Notes on a class-A VECSEL mode at threshold: stationary Fokker-Planck solution and Landau potential

1. Premises and conventions

I describe one mode of an external-cavity VECSEL by a complex amplitude α in the frame rotating at the mode frequency. It is normalised so that n = |α|² is the photon-number variable. Averages ⟨…⟩ are taken over the Glauber P function, so they give normally ordered moments: ⟨n⟩ is the mean photon number, and g₂(0) = ⟨n²⟩/⟨n⟩².

Photons leave the cavity at rate κ. The gain rate G relaxes with the carrier lifetime τ_c:

dG/dt = [G₀ − G(1 + n/n_s)]/τ_c,

where G₀ is the unsaturated gain rate and n_s is the saturation photon number. The class-A premise is that G follows n adiabatically. Setting dG/dt = 0 gives G = G₀/(1 + n/n_s), and the field obeys

dα/dt = ½[G₀/(1 + n/n_s) − κ]α − iΩ(n)α + F(t).

The smooth real function Ω(n) contains the amplitude-phase coupling of the semiconductor. I take F as the sole noise source. It is Gaussian and white, with ⟨F⟩ = 0, ⟨F(t)F(t′)⟩ = 0 and

⟨F*(t)F(t′)⟩ = R_sp δ(t − t′), R_sp = κ n_sp.

Here n_sp is the spontaneous-emission factor, and the emission rate into the mode is held at its threshold value.

2. Reduction near threshold

I define the relative pump offset ε = (G₀ − κ)/κ. To first order in ε and n/n_s,

(1 + ε)/(1 + n/n_s) − 1 = ε − n/n_s.

The field equation becomes the rotating-wave van der Pol equation with noise:

dα/dt = (κ/2)(ε − n/n_s)α − iΩα + F.

Now I set α = √n₀ b and t = t₀τ. A unit cubic coefficient requires κt₀n₀/(2n_s) = 1. The scaled noise is Γ = t₀F/√n₀. Since δ(t − t′) = δ(τ − τ′)/t₀, its strength is t₀R_sp/n₀, which I choose to be 4. The two conditions give

n₀ = √(n_sp n_s/2), t₀ = 2n_s/(κn₀), a = εn_s/n₀ = ε√(2n_s/n_sp).

With ω = t₀Ω, the scaled equation is

db/dτ = (a − |b|²)b − iωb + Γ, ⟨Γ*(τ)Γ(τ′)⟩ = 4δ(τ − τ′).

3. Stationary Fokker-Planck solution

I write b = x + iy = r exp(iφ). Each Cartesian noise component has correlation 2δ(τ − τ′), hence diffusion coefficient 1. The noise is additive, so the Itô and Stratonovich readings agree. The density W(x, y, τ) obeys

∂W/∂τ = −∇·(A W) + ∇²W,
A = (a − r²)(x, y) + ω(y, −x).

The diffusion is nondegenerate, and the cubic drift points inward at large r, so the normalisable stationary density is unique. The equation is unchanged by a phase rotation, so this density depends on r alone. The ω term then contributes −ω∂W/∂φ to the divergence, up to an overall sign, and this vanishes. Amplitude-phase coupling therefore leaves the stationary intensity distribution unchanged.

What remains is a radial current J = (a − r²)rW − dW/dr. Stationarity makes rJ constant, and regularity at r = 0 sets that constant to zero. Thus

d ln W/dr = ar − r³,
W ∝ exp(ar²/2 − r⁴/4).

With I = r² = n/n₀, the area element is r dr dφ = ½ dI dφ. No further I-dependent factor appears, and

P(I) = Z⁻¹ exp(aI/2 − I²/4), I ≥ 0.

In the original variable this reads P(n) ∝ exp[εn/n_sp − n²/(2n_sp n_s)].

4. Normalisation, mean and variance

Completing the square gives aI/2 − I²/4 = a²/4 − (I − a)²/4. With u = I − a,

Z = exp(a²/4) ∫₋ₐ^∞ exp(−u²/4) du = √π exp(a²/4)[1 + erf(a/2)].

For the mean I need ∫₋ₐ^∞ u exp(−u²/4) du = 2 exp(−a²/4). Dividing by the u-integral in Z and adding a gives

M ≡ ⟨I⟩ = a + (2/√π) exp(−a²/4)/[1 + erf(a/2)].

For the second moment I integrate by parts:

∫₋ₐ^∞ u² exp(−u²/4) du = −2a exp(−a²/4) + 2∫₋ₐ^∞ exp(−u²/4) du.

Hence ⟨(I − a)²⟩ = 2 − a(M − a). Subtracting (M − a)² gives the variance

V = 2 − M(M − a).

This is the variance of the P-function intensity. The photon-number variance is n₀²V + n₀M, the second term coming from normal ordering.

Differentiating ln Z under the integral gives M = 2 d ln Z/da, and once more dM/da = V/2. Since V > 0, the mean intensity rises strictly with a.

5. Photon correlation through threshold

From the moments,

g₂(0) = ⟨I²⟩/M² = 1 + V/M².

Three cases follow.

Far below threshold, a → −∞, I put v = |a|I/2. The weight becomes exp(−v − v²/a²) and tends to exp(−v). This exponential also dominates the moment integrals, so ⟨v⟩ → 1, ⟨v²⟩ → 2 and g₂(0) → 2.

At threshold, a = 0, I have M = 2/√π and ⟨I²⟩ = 2, so g₂(0) = π/2.

Far above threshold, a → +∞, M − a and M(M − a) tend to zero. Then V → 2, M → ∞ and g₂(0) → 1.

To show that the fall is monotonic, I scale out the mean with z = I/M. The density of z is

f(z) ∝ exp(aMz/2 − M²z²/4),

with unit norm and unit mean. Take a₁ < a₂, so M₁ < M₂. Then ln(f₂/f₁) is a strictly concave quadratic, and f₂ − f₁ changes sign at most twice on z > 0. No change contradicts equal norms. A single change at z₁ would give (z − z₁)(f₂ − f₁) one sign, which contradicts equal norms and means. So there are two changes, z₁ < z₂, with f₂ > f₁ between them. The product (z − z₁)(z − z₂)(f₂ − f₁) is therefore negative except at its zeros. Integrating it, the norm and mean terms cancel, leaving ⟨z²⟩₂ < ⟨z²⟩₁. Since ⟨z²⟩ = g₂(0), the correlation falls strictly from 2 to 1 as a increases.

6. Landau analogy

I write W ∝ exp(−Φ), with

Φ(r) = −ar²/2 + r⁴/4.

This has the form of a Landau free energy for a two-component order parameter b. The quadratic coefficient changes sign at threshold, and the quartic one stays positive. The extrema obey

dΦ/dr = r(r² − a) = 0.

For a ≤ 0 the minimum is r = 0. For a > 0 the curvature is −a at r = 0 and 2a at r = √a, so the minima form a ring of radius √a. In physical variables the mean-field amplitude is

|α| = √(n₀a) = √(n_s ε), ε > 0,

which gives the amplitude exponent 1/2.

The ring radius is not the average field: the phase is uniformly distributed, so ⟨b⟩ = 0 at every a. At finite n_s the intensity also has no kink, because Z(a) is positive and analytic for real a.

The sharp transition returns in a limit. With η = n₀/n_s = √(n_sp/(2n_s)),

⟨n⟩/n_s = η M(ε/η).

I hold ε and n_sp fixed and let n_s → ∞, so η → 0. For ε > 0, M(a)/a → 1 gives ⟨n⟩/n_s → ε. For ε < 0, M → 0, and for ε = 0, M stays at 2/√π, so both give ⟨n⟩/n_s → 0. The limit max(ε, 0) is the Landau result, and large n_s plays the part of the thermodynamic limit.

The plot below shows ⟨n⟩/n_s against ε for n_s = 1 × 10⁹, 1 × 10¹⁰ and 1 × 10¹¹, with n_sp held at an assumed value of 2, together with the Landau limit. Each finite-n_s curve passes smoothly through threshold and lies above the limit. As n_s grows, the curves close in on the kink at ε = 0.

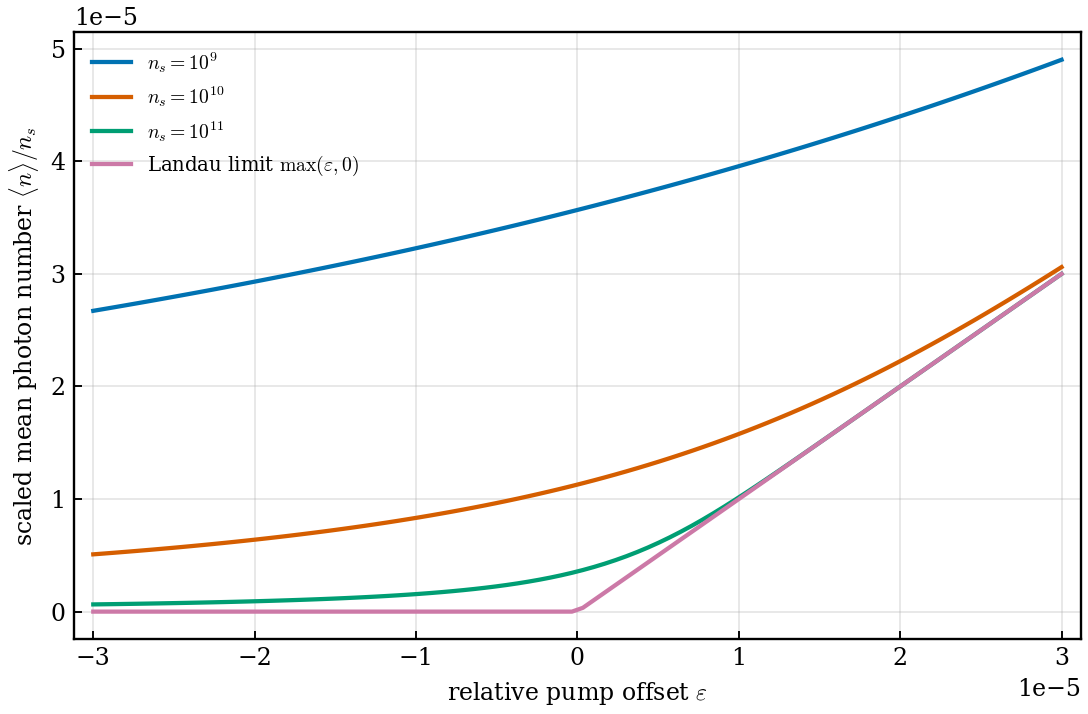

7. Numerical illustration: a model VECSEL

I assume a cavity of optical length L = 10 cm, a total logarithmic round-trip loss ℓ = 0.02, an output-coupling part ℓ_out = 0.01 of that loss, and a carrier lifetime τ_c = 3 ns. I also assume n_s = 10¹⁰, n_sp = 2 and an emission wavelength of 1000 nm. All results below belong to this model.

The loss rate is κ = cℓ/(2L), so the photon lifetime is 1/κ = 33.4 ns, longer than τ_c. The scales are n₀ = 1.00 × 10⁵ photons and t₀ = 0.00667 s.

For three pump offsets I find:

Below threshold, ε = -2 × 10⁻⁵: a = −2, ⟨n⟩ = 6.39 × 10⁴, g₂(0) = 1.77.
At threshold, ε = 0: a = 0, ⟨n⟩ = 1.13 × 10⁵, g₂(0) = 1.57.
Above threshold, ε = 2 × 10⁻⁵: a = 2, ⟨n⟩ = 2.23 × 10⁵, g₂(0) = 1.30.

At the upper setting, mean-field theory gives n_s ε = 2.00 × 10⁵ photons, fewer than the full average. There ⟨n⟩/n_s = 2.23 × 10⁻⁵, and the relative intensity spread is √V/M = 0.550. The mean output power is

P_out = (hc/λ)[cℓ_out/(2L)]⟨n⟩ = 6.63 × 10⁻⁷ W.